# Appendix: How a two-partner palladium cycle responds to a single change

## A.1 Question

A model palladium cycle couples iodobenzene (A) with phenylboronic acid (B) at steady state. One condition or rate constant is altered at a time:

1. the concentration of iodobenzene is doubled;
2. both partners are diluted twofold at fixed catalyst concentration;
3. cleavage of the carbon–iodine bond is made irreversible;
4. binding of phenylboronic acid is made irreversible.

What are the sign and the size of the change in the rate, and what happens to the two reaction orders?

## A.2 Model and conventions

The catalyst passes through four states in a single loop:

$$
\begin{aligned}
E + A &\rightleftharpoons X_1 && (k_1,\ k_{-1}) && \text{binding of iodobenzene}\\
X_1 &\rightleftharpoons X_2 && (k_2,\ k_{-2}) && \text{cleavage of the C–I bond}\\
X_2 + B &\rightleftharpoons X_3 && (k_3,\ k_{-3}) && \text{binding of phenylboronic acid}\\
X_3 &\rightarrow E + \text{products} && (k_4) && \text{coupling and release}
\end{aligned}
$$

The symbols $A$ and $B$ also denote the free concentrations, which are held constant. The total catalyst concentration is $C_0=[E]+[X_1]+[X_2]+[X_3]$, and there are no states outside the loop. Base and solvent are held constant, and their influence is contained in the rate constants. The rate $v$ counts turnovers per volume and time. The orders are

$$
n_A=\frac{\partial\ln v}{\partial\ln A},\qquad n_B=\frac{\partial\ln v}{\partial\ln B},
$$

each taken with the other concentration, $C_0$ and all rate constants fixed.

The starting point has $A=$ 40 mol/m³, $B=$ 50 mol/m³ and $C_0=$ 0.5 mol/m³. The rate constants are assumed parameters of the model:

| Step | Forward | Backward |
|---|---|---|
| 1 | 0.05 m³/(mol s) | 6 s⁻¹ |
| 2 | 2 s⁻¹ | 3 s⁻¹ |
| 3 | 0.02 m³/(mol s) | 1 s⁻¹ |
| 4 | 4 s⁻¹ | 0 |

## A.3 The reciprocal rate law

By the King–Altman theorem, the steady-state share of a state is proportional to a sum over patterns. Each pattern omits one step of the loop and directs the remaining steps toward that state; it contributes the product of their rate factors. With step 4 irreversible, ten patterns survive:

| State | Sum of products |
|---|---|
| $E$ | $k_2k_3k_4B+k_{-1}k_3k_4B+k_{-1}k_{-2}(k_{-3}+k_4)$ |
| $X_1$ | $k_1k_3k_4AB+k_1k_{-2}(k_{-3}+k_4)A$ |
| $X_2$ | $k_1k_2(k_{-3}+k_4)A$ |
| $X_3$ | $k_1k_2k_3AB$ |

Since $v=k_4[X_3]$, the ratio $C_0/v$ is the sum of all ten products divided by $k_1k_2k_3k_4AB$. This gives the Dalziel form

$$
\tau\equiv\frac{C_0}{v}=f_0+\frac{f_A}{A}+\frac{f_B}{B}+\frac{f_{AB}}{AB}.
$$

With the abbreviation $g=(k_{-3}+k_4)/(k_3k_4)$, the coefficients are

$$
f_0=\frac1{k_2}+\frac1{k_4},\quad
f_A=\frac{k_2+k_{-1}}{k_1k_2},\quad
f_B=g\,\frac{k_2+k_{-2}}{k_2},\quad
f_{AB}=g\,\frac{k_{-1}k_{-2}}{k_1k_2}.
$$

The last coefficient stems from patterns that contain neither $A$ nor $B$. Such a pattern runs steps 1 and 2 backward and either omits step 3 or runs it backward too. Hence $f_{AB}=0$ if step 1 or step 2 is irreversible, whereas irreversibility of step 3 leaves $f_{AB}$ in place.

A plot of $C_0/v$ against $1/A$ has slope $f_A+f_{AB}/B$. Lines for different $B$ are therefore parallel when $f_{AB}=0$. This is the ping-pong form of the rate law. It arises here although no product leaves before B binds, so parallel lines do not prove such an early release.

## A.4 Orders and their bounds

Differentiating $-\ln\tau$ gives

$$
n_A=\frac{1}{\tau}\left(\frac{f_A}{A}+\frac{f_{AB}}{AB}\right),\qquad
n_B=\frac{1}{\tau}\left(\frac{f_B}{B}+\frac{f_{AB}}{AB}\right).
$$

Each order lies between 0 and 1, because its bracket is a part of $\tau$. The first row of the pattern table shows in addition that $n_A=[E]/C_0$. Adding the two orders yields

$$
n_A+n_B=1+\frac{1}{\tau}\left(\frac{f_{AB}}{AB}-f_0\right).
$$

With $f_{AB}=0$ the sum cannot exceed 1. With $f_{AB}>0$ it cannot exceed 2, a value it approaches when $A$ and $B$ tend to zero together. A sum above 1 requires $f_{AB}/(AB)>f_0$, and within this model it shows that steps 1 and 2 are both reversible.

At the starting point the four terms of $\tau$, in the order of the Dalziel form, are 0.750 s, 2.00 s, 3.12 s and 5.62 s. They add up to $\tau=$ 11.5 s, so $v=$ 0.0435 mol/(m³ s). The orders are $n_A=$ 0.663 and $n_B=$ 0.761, with sum 1.42.

Below, a prime marks the value after a change.

## A.5 Change 1: twice the iodobenzene

**Reasoning.** The rate rises because $n_A>0$, but it less than doubles because $n_A<1$. More iodobenzene depletes the free catalyst $E$, so $n_A$ falls.

The effect on $n_B$ is less obvious. Two terms of $\tau$ shrink: $f_A/A$, which does not contain $B$, and $f_{AB}/(AB)$, which does. Differentiation settles the competition:

$$
\frac{\partial n_B}{\partial\ln A}=n_An_B-\frac{f_{AB}}{AB\,\tau}=\frac{f_Af_B-f_0f_{AB}}{AB\,\tau^2},
$$

$$
f_Af_B-f_0f_{AB}=\frac{g}{k_1k_2}\left(k_2+k_{-1}+k_{-2}-\frac{k_{-1}k_{-2}}{k_4}\right).
$$

The sign depends on the rate constants and not on the concentrations. Here the last bracket equals 6.50 s⁻¹, so $n_B$ rises.

**Calculation.** If $A$ is multiplied by $r$, the share $n_A$ of $\tau$ is divided by $r$ and the remainder stays. Therefore

$$
\frac{v'}{v}=\frac{1}{1-n_A+n_A/r}.
$$

For $r=2$ the rate grows by the factor 1.50. The order $n_A$ drops to 0.496, and $n_B$ moves from 0.761 to 0.772.

## A.6 Change 2: both partners diluted twofold

**Reasoning.** The rate falls. Let $w_1=(f_A/A+f_B/B)/\tau$ and $w_2=f_{AB}/(AB\,\tau)$, so that $n_A+n_B=w_1+2w_2$. If both concentrations are multiplied by a common factor $t$, then

$$
-\frac{d(n_A+n_B)}{d\ln t}=w_1+4w_2-(w_1+2w_2)^2\ge 0.
$$

The right-hand side is the variance of a number that takes the values 0, 1 and 2 with weights $1-w_1-w_2$, $w_1$ and $w_2$. The sum of the orders thus grows during dilution while staying below 2. Integration over $\ln t$ from 0 to $-\ln 2$ brackets the response:

$$
\frac14<\frac{v'}{v}<2^{-(n_A+n_B)},
$$

with the starting orders in the exponent. The upper bound is 0.373, so the rate must fall to less than half.

**Calculation.** The terms with one concentration double and the term with two quadruples:

$$
\tau'=f_0+2\left(\frac{f_A}{A}+\frac{f_B}{B}\right)+\frac{4f_{AB}}{AB}.
$$

This is 33.5 s, and the rate falls to 0.343 of its former value, inside the bracket. The sum of the orders increases to 1.65.

## A.7 Change 3: irreversible C–I cleavage

**Reasoning.** The constant $k_{-2}$ is set to zero while the others are kept. It enters $\tau$ through positive terms, so the rate rises. The coefficient $f_{AB}$ vanishes, the reciprocal lines become parallel, and the sum of the orders must drop below 1. All the terms removed carry a factor $1/B$, so $n_B$ falls.

For $n_A$, write the time removed from $\tau$ as

$$
\Delta=\frac{k_{-2}}{k_2}\,\frac{g}{B}\left(1+\frac{k_{-1}}{k_1A}\right).
$$

The share of $\Delta$ that carries $1/A$ is $\varphi=k_{-1}/(k_{-1}+k_1A)$. Since $n_A\tau=n_A'\tau'+\varphi\Delta$ and $\tau=\tau'+\Delta$, the old order is a weighted mean of $n_A'$ and $\varphi$. The order in iodobenzene therefore falls if $\varphi>n_A$. Here $\varphi=$ 0.750, which exceeds $n_A$, so $n_A$ falls as well.

**Calculation.** With $\Delta=$ 7.50 s,

$$
\frac{v'}{v}=\frac{\tau}{\tau-\Delta},
$$

which equals 2.88. The new orders are $n_A'=$ 0.500 and $n_B'=$ 0.312, with sum 0.812.

The altered cycle also responds differently to dilution. Halving both concentrations now leaves 0.552 of its rate, more than half, as a sum of orders below 1 demands.

On dilution the sum of the orders climbs toward 2 when C–I cleavage is reversible, but only toward 1 when it is irreversible. Both curves show $n_A+n_B$ against the common factor $t$ that multiplies the starting concentrations $A=$ 40 mol/m³ and $B=$ 50 mol/m³, with all rate constants other than $k_{-2}$ kept at their starting values. Above $t=$ 2.74 the reversible cycle also lies below 1, so a sum below 1 does not by itself prove an irreversible cleavage.

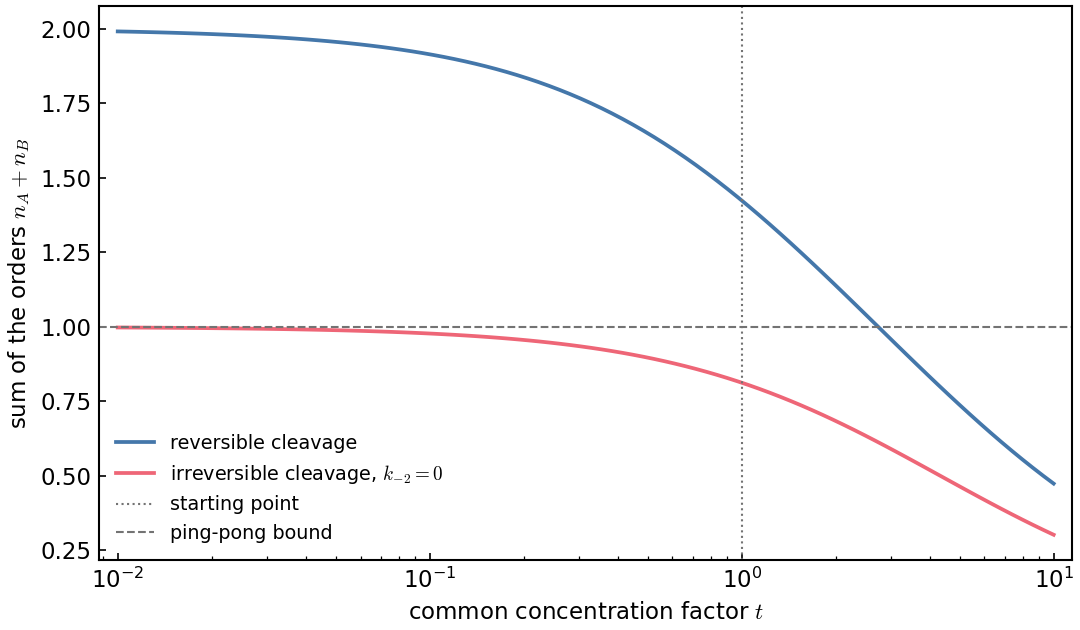

## A.8 Change 4: irreversible binding of phenylboronic acid

**Reasoning.** Setting $k_{-3}=0$ also removes a backward step, but at a place where $f_{AB}$ survives. The constant $k_{-3}$ enters through $g$, which is a common factor of $f_B$ and $f_{AB}$. These are the two coefficients that are divided by $B$. The change multiplies $g$ by

$$
\rho=\frac{k_4}{k_4+k_{-3}},
$$

and so acts on the rate and on both orders exactly as if $B$ were multiplied by $1/\rho$. The rate rises and $n_B$ falls. The cross derivative of A.5 is symmetric in the two partners, so its positive sign makes $n_A$ rise.

**Calculation.** The response formula of A.5, applied to B with $r=1/\rho$, gives

$$
\frac{v'}{v}=\frac{1}{1-n_B+\rho\,n_B}.
$$

With $\rho=$ 0.800 the rate grows by the factor 1.18. The orders become $n_A'=$ 0.667 and $n_B'=$ 0.718. Their sum, 1.38, remains above 1.

## A.9 Summary of the responses

| Case | $C_0/v$ (s) | $v'/v$ | $n_A$ | $n_B$ | $n_A+n_B$ |
|---|---|---|---|---|---|
| Starting point | 11.5 | 1 | 0.663 | 0.761 | 1.424 |
| 1. $A$ doubled | 7.69 | 1.50 | 0.496 | 0.772 | 1.268 |
| 2. $A$ and $B$ halved | 33.5 | 0.343 | 0.791 | 0.858 | 1.649 |
| 3. $k_{-2}=0$ | 4.00 | 2.88 | 0.500 | 0.312 | 0.812 |
| 4. $k_{-3}=0$ | 9.75 | 1.18 | 0.667 | 0.718 | 1.385 |

Changes 3 and 4 each remove one backward step and raise the rate. Change 3 blocks the way back from $X_2$ to $E$ and brings the sum of the orders under the ping-pong bound. Change 4 leaves that way open, and the sum stays above the bound.